Dividing the counting time between peak and background

1. Premises and notation

The rate of a weak X-ray signal is found as the difference of two measurements. In the peak measurement the detector records signal and background together for a time tp and collects Np counts. In the background measurement it records the background alone for a time tb and collects Nb counts. The mean counting rates in the two measurements are the gross rates Rp and Rb, and the quantity sought is the net rate

S = Rp − Rb.   (1)

Time given to one measurement is taken from the other. We ask which division makes the statistical error of the net rate least, and how small that error then is. The derivation rests on five premises.

(P1) The rates Rp and Rb are constant in time, and Rp > Rb > 0.

(P2) Each event gives one count and the detector has no dead time. The number of counts collected at rate R in a time t follows the Poisson distribution with mean Rt.

(P3) The two measurements occupy separate time intervals, and Np and Nb are statistically independent.

(P4) The background contained in the peak measurement has the same rate Rb as that seen in the background measurement, so that S is the rate of the signal.

(P5) The times tp and tb are positive, are fixed before counting begins and are known without error. Their sum is a prescribed total,

tp + tb = T,   (2)

which does not include any time spent in changing from one measurement to the other.

Angle brackets denote a mean over repetitions of the whole experiment. The variance of a quantity X is Var X = ⟨X²⟩ − ⟨X⟩². By the error of an estimate we mean its standard deviation, the square root of its variance, and by its relative error the standard deviation divided by the mean.

2. Variance of the net rate

By (P2) the probability of n counts, when the mean is μ = Rt, is

P(n) = exp(−μ) μⁿ/n!,   n = 0, 1, 2, …   (3)

In the sum for ⟨N⟩ the term n = 0 vanishes, and n/n! = 1/(n − 1)! in the others. Taking out one factor μ leaves the series of exp(μ), so that

⟨N⟩ = Σ n P(n) = μ exp(−μ) exp(μ) = μ.

In the sum for ⟨N(N − 1)⟩ the first two terms vanish, and n(n − 1)/n! = 1/(n − 2)! in the others. Taking out μ² gives ⟨N(N − 1)⟩ = μ² in the same way. Hence

Var N = ⟨N(N − 1)⟩ + ⟨N⟩ − ⟨N⟩² = μ² + μ − μ² = Rt.   (4)

The measured rate N/t therefore has the mean R. Since t is a fixed number by (P5), dividing N by t divides its variance by t², and the variance of the measured rate is R/t.

As the estimate of the net rate we take the difference of the two measured rates,

Ŝ = Np/tp − Nb/tb.   (5)

Its mean is Rp − Rb = S for any choice of the two times, so the estimate is unbiased. The variance of a difference is the sum of the two variances less twice the covariance, and the covariance vanishes by (P3). Writing V for the variance of Ŝ, we have

V = Rp/tp + Rb/tb.   (6)

The background enters this expression twice. Because Rp = S + Rb, the first term contains the fluctuation of the background counts that arrive during the peak measurement. The second term is the uncertainty of the rate that is subtracted. The subtraction thus removes the mean of the background while both of its fluctuations remain.

3. The division of least variance

Let f = tp/T be the fraction of the time spent on the peak, with 0 < f < 1. By (2) the background receives tb = (1 − f)T. With the abbreviations

a = √Rp,   b = √Rb,   k = a/b = √(Rp/Rb),

where k > 1 by (P1), the variance (6) becomes a function of one variable:

V(f) = (1/T) [a²/f + b²/(1 − f)].   (7)

It grows without bound as f approaches 0 or 1, since one of the two rates is then left unmeasured. Its first two derivatives are

dV/df = (1/T) [−a²/f² + b²/(1 − f)²],

d²V/df² = (2/T) [a²/f³ + b²/(1 − f)³].

The second derivative is positive throughout the interval. The first derivative therefore rises steadily, from −∞ to +∞, and passes through zero at a single point, which is the minimum of V. At that point a²/f² = b²/(1 − f)². All four quantities a, b, f and 1 − f are positive, so the positive square root is to be taken: a/f = b/(1 − f). Since f/(1 − f) = tp/tb, the condition for least variance is

tp/tb = √(Rp/Rb).   (8)

Solving for f and denoting the solution by f₀ gives the two times:

f₀ = a/(a + b) = k/(k + 1),   tp = T a/(a + b),   tb = T b/(a + b).   (9)

The meaning of (8) follows from (6). A small additional time δt lowers the variance by (Rp/tp²) δt if it is spent on the peak and by (Rb/tb²) δt if it is spent on the background. When these two gains differ, moving time toward the measurement with the larger gain lowers V at fixed T. Equation (8) states that they are equal. Because k > 1, the peak receives more than half of the time.

Inserting (9) into (6) gives Rp/tp = a(a + b)/T and Rb/tb = b(a + b)/T. Their sum is the least variance,

Vmin = (a + b)²/T = (√Rp + √Rb)²/T.   (10)

At the optimum the two contributions to the variance stand in the ratio k, like the times. The expected counts stand in the ratio Rp tp/(Rb tb) = k³.

The excess of V over its minimum can be put in closed form. Subtract (10) from (7) and bring the terms to the common denominator T f(1 − f). The numerator is

a²(1 − f) + b²f − (a + b)² f(1 − f) = a²(1 − f)² − 2ab f(1 − f) + b²f² = [a(1 − f) − bf]².

By (9), a(1 − f) − bf = (a + b)(f₀ − f), and so

V(f)/Vmin = 1 + (f − f₀)²/[f(1 − f)].   (11)

The added term is positive for every f other than f₀, which proves the minimum a second time without differentiation.

4. The least relative error

The relative error of the net rate is ε = √V/S. The rate S does not depend on the division of the time, so the division that minimises V also minimises ε. The net rate factorises as S = a² − b² = (a − b)(a + b), and the factor (a + b)² cancels between Vmin and S²:

εmin² = (a + b)²/[T (a − b)² (a + b)²] = 1/[T (√Rp − √Rb)²].   (12)

Equations (8) and (12) are the main results, and they hold under (P1) to (P5) for any size of the expected counts, since no Gaussian approximation to (3) has been made.

The two rates enter (12) through a single figure of merit,

G = √Rp − √Rb,   εmin = 1/(G√T).

Of two instrument settings given the same total time, each optimally divided, the one with the larger G yields the smaller relative error. The total time needed to reach a prescribed relative error ε₀ is

Treq = 1/(ε₀² G²).   (13)

Halving the prescribed error thus takes four times as long.

To separate the effect of the background, write G² = S (a − b)/(a + b), which follows from S = (a − b)(a + b). Equation (12) then reads

εmin² = [1/(ST)] (k + 1)/(k − 1).   (14)

As Rb tends to zero at fixed S, k grows without bound, f₀ tends to 1, and εmin² tends to 1/(ST), the reciprocal of the expected number of signal counts. The factor (k + 1)/(k − 1) is therefore the factor by which the background lengthens the time needed for a given relative error.

For a weak signal another form is useful. Since b < a, the sum a + b lies between 2b and 2a. With εmin² = (a + b)²/(TS²) this gives

4Rb/(TS²) < εmin² < 4Rp/(TS²).   (15)

The two bounds differ by the factor Rp/Rb = 1 + S/Rb and close in on each other as S/Rb tends to zero. In that limit f₀ tends to 1/2, and the required time approaches 4Rb/(ε₀²S²). It then varies as the inverse square of the signal, whereas without background it varies as the inverse first power.

Between these limits the response to a change of signal or background follows from G = √(Rb + S) − √Rb. The partial derivatives are ∂G/∂S = 1/(2a) at fixed Rb, and ∂G/∂Rb = 1/(2a) − 1/(2b) = −G/(2ab) at fixed S. Multiplying them by 2S/G and 2Rb/G respectively gives

d ln G² = (1 + 1/k) d ln S − (1/k) d ln Rb.   (16)

A small change of the instrument that alters both rates therefore improves the measurement when (k + 1) d ln S exceeds d ln Rb. If a narrower slit removes a small fraction of the signal, it must remove more than k + 1 times that fraction of the background in order to lower εmin.

Equation (12) can also be solved for the weakest signal that reaches the relative error ε₀ in the time T. The requirement εmin ≤ ε₀ is equivalent to √(Rb + S) ≥ √Rb + 1/(ε₀√T). Both sides are positive and may be squared. Subtracting Rb then gives S ≥ Smin, with

Smin = 1/(ε₀²T) + (2/ε₀) √(Rb/T).   (17)

The first term is the signal rate that would be needed without background. The second is the addition due to the background, and it falls with the square root of the time rather than with the time itself.

5. The cost of another division

To apply (8), the ratio of the rates must be estimated before counting begins, from a model or from a separate trial measurement. Suppose that the chosen ratio of the times is r = tp/tb = mk, so that it departs from the optimum by a factor m > 0. Then tp = Tr/(1 + r) and tb = T/(1 + r), and (6) becomes

TV = (1 + r)(Rp/r + Rb) = b² (1 + mk)(k/m + 1) = b² [(k + 1)² + k(m + 1/m − 2)].

Dividing by TVmin = b²(k + 1)² and using m + 1/m − 2 = (m − 1)²/m, we obtain the variance ratio

W = V/Vmin = 1 + [k/(k + 1)²] (m − 1)²/m.   (18)

At a fixed ratio of the times V is proportional to 1/T. Hence W is also the factor by which the total time must be lengthened to make up for the departure from (8). It is unchanged when m is replaced by 1/m.

The identity (k + 1)² − 4k = (k − 1)² shows that k/(k + 1)² cannot exceed 1/4. Whatever the rates,

W ≤ 1 + (m − 1)²/(4m).   (19)

If the ratio Rp/Rb used in planning is wrong by a factor of 4 in either direction, m is 2 or 1/2, and the variance is at most 9/8 of its least value.

Three simple rules can be compared by means of (18). Equal times correspond to r = 1, or m = 1/k, and give

W = 1 + [(k − 1)/(k + 1)]².   (20)

This ratio tends to 1 for a weak signal and rises toward 2 as k grows, so the optimum saves less than half of the time that an equal division needs. Times proportional to the rates correspond to r = k², or m = k. By the symmetry between m and 1/m they give the same W as equal times. Times chosen to make the expected counts equal correspond to r = 1/k², or m = 1/k³, and give

W = 1 + (k³ − 1)²/[k²(k + 1)²].   (21)

This ratio grows as k² for large k, because the rule gives most of the time to the background while most of the variance comes from the peak.

6. Comparison with other unbiased estimates

So far the estimate (5) has been held fixed and the times have been varied. To see whether another function of Np and Nb could do better, regard S and Rb as the two unknown parameters. By (3) and (P3) the logarithm of the joint probability of the counts is

ln L = Np ln[(S + Rb)tp] − (S + Rb)tp + Nb ln(Rb tb) − Rb tb − ln(Np! Nb!).

The Fisher information matrix J has as its elements the means of the negative second derivatives of ln L with respect to the parameters. These derivatives are

−∂²ln L/∂S² = −∂²ln L/∂S∂Rb = Np/Rp²,   −∂²ln L/∂Rb² = Np/Rp² + Nb/Rb².

Put u = tp/Rp and w = tb/Rb, and number the parameters in the order S, Rb. With ⟨Np⟩ = Rp tp and ⟨Nb⟩ = Rb tb the elements are J₁₁ = J₁₂ = J₂₁ = u and J₂₂ = u + w, and the determinant is uw.

The Cramér–Rao theorem states that an unbiased estimate of the first parameter has a variance of at least (J⁻¹)₁₁. Its conditions are met here: the probabilities are smooth in the parameters, their sums may be differentiated term by term, the set of possible counts does not depend on the parameters, and J is invertible. The bound is

(J⁻¹)₁₁ = (u + w)/(uw) = Rp/tp + Rb/tb.   (22)

This equals the variance (6), so the simple difference (5) attains the bound for every division of the time. When both rates are unknown and the times are preset, no unbiased estimate formed from the two counts has a relative variance below (12).

7. Illustration: a high-angle reflectivity fringe near the dark rate

Consider a model gate oxide, a uniform film on a semi-infinite substrate. Its parameters are all assumed: a thickness d = 4.0 nm, an electron density ρf = 2400 nm⁻³ in the film and ρs = 700 nm⁻³ in the substrate, and a Gaussian width σ = 0.4 nm for both interfaces. The instrument is a model too, with an assumed wavelength λ = 0.15 nm and an assumed rate I₀ = 1 × 10⁸ s⁻¹ that the detector would record for unit reflectivity. The beam is monochromatic and collimated and falls wholly on the sample. The background is taken to consist of detector dark counts, at an assumed rate Rb = 0.1 s⁻¹. It is measured with the shutter closed and is taken to be the same with the shutter open, in accordance with (P4).

At the grazing angle θ the wave-vector transfer is q = (4π/λ) sin θ. We adopt the kinematic, or single-scattering, expression for the specular reflectivity, with refraction and absorption left out:

ℛ(q) = (4πrₑ/q²)² |∫ (dρ/dz) exp(iqz) dz|².

Here rₑ is the classical electron radius, z is the depth below the surface, ρ(z) is the electron density, and the integral runs over all z. With vacuum above the film and Δ = ρf − ρs > 0, the density gradient of the model is

dρ/dz = ρf φ(z) − Δ φ(z − d),

where φ is a Gaussian of unit area, zero mean and standard deviation σ. The Fourier transform of φ is exp(−q²σ²/2), and the displacement by d multiplies it by exp(iqd). Taking the squared modulus gives

ℛ(q) = (4πrₑ/q²)² exp(−q²σ²) [ρf² + Δ² − 2ρfΔ cos(qd)].   (23)

The bracket produces the thickness fringes. We call its maxima the fringe crests. They lie at qj = (2j + 1)π/d with integer j ≥ 0, where the bracket equals (ρf + Δ)². The net rate at crest j is therefore

Sj = I₀ [4πrₑ(ρf + Δ)/qj²]² exp(−qj²σ²),   (24)

which decreases steadily with j.

Take the crest j = 4. It lies at q = 7.07 nm⁻¹, or a scattering angle 2θ = 9.68°, and the reflectivity there is 2.85 × 10⁻⁹. The net rate is S = 0.285 s⁻¹ and the gross rate is Rp = 0.385 s⁻¹, so that k = 1.96. For a total time T = 1200 s, equation (9) gives

tp = 795 s,   tb = 405 s.

The expected counts are 306 in the peak measurement and 40.5 in the dark measurement. By (10) the error of the net rate is 0.0270 s⁻¹. The figure of merit has the square G² = 0.0925 s⁻¹, and (12) gives the relative error εmin = 9.49 %.

The rules of Section 5 give the following results for the same total time.

Division | tp (s) | tb (s) | W | ε (%)
Optimum, equation (8) | 795 | 405 | 1 | 9.5
Equal times | 600 | 600 | 1.11 | 10.0
Times proportional to rates | 952 | 248 | 1.11 | 10.0
Equal expected counts | 248 | 952 | 2.27 | 14.3

Let the prescribed relative error be ε₀ = 10 %. By (13) this crest needs a total time of 1081 s with the optimal division, against 1195 s with equal times. By (14) the optimal time is 3.08 times that which a detector without dark counts would need.

For the same ε₀ and T = 1200 s, equation (17) gives Smin = 0.266 s⁻¹, which is below the net rate at j = 4. At the next crest, j = 5, equation (24) gives a net rate of 0.00246 s⁻¹, which is below both Smin and the dark rate. There the best division is nearly equal, with f₀ = 0.503, and the required time is 6.67 × 10⁶ s, compared with the weak-signal value 4Rb/(ε₀²S²) = 6.59 × 10⁶ s. Since Sj decreases with j, the crest j = 4 is the last one of this model whose net rate can be measured to the prescribed error in the time allowed.

Equation (13) for the required time with the optimal division is plotted against the net rate, at fixed Rb = 0.1 s⁻¹ and ε₀ = 10 %. The curve passes from the inverse square law of a weak signal to the inverse first power that holds without background, and it lies above both limiting lines, which cross at S = 4Rb. It meets the allowed time T = 1200 s at Smin, just below the net rate of the crest j = 4, whereas the crest j = 5 lies far inside the weak-signal range.

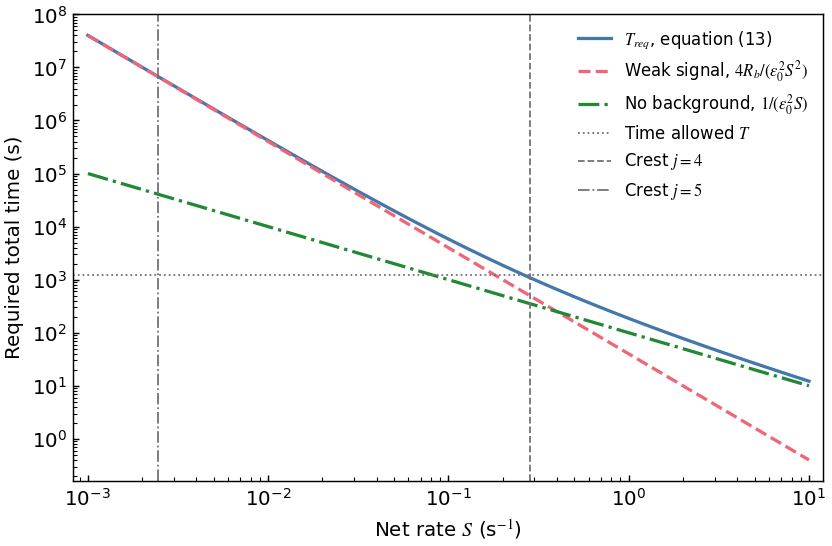

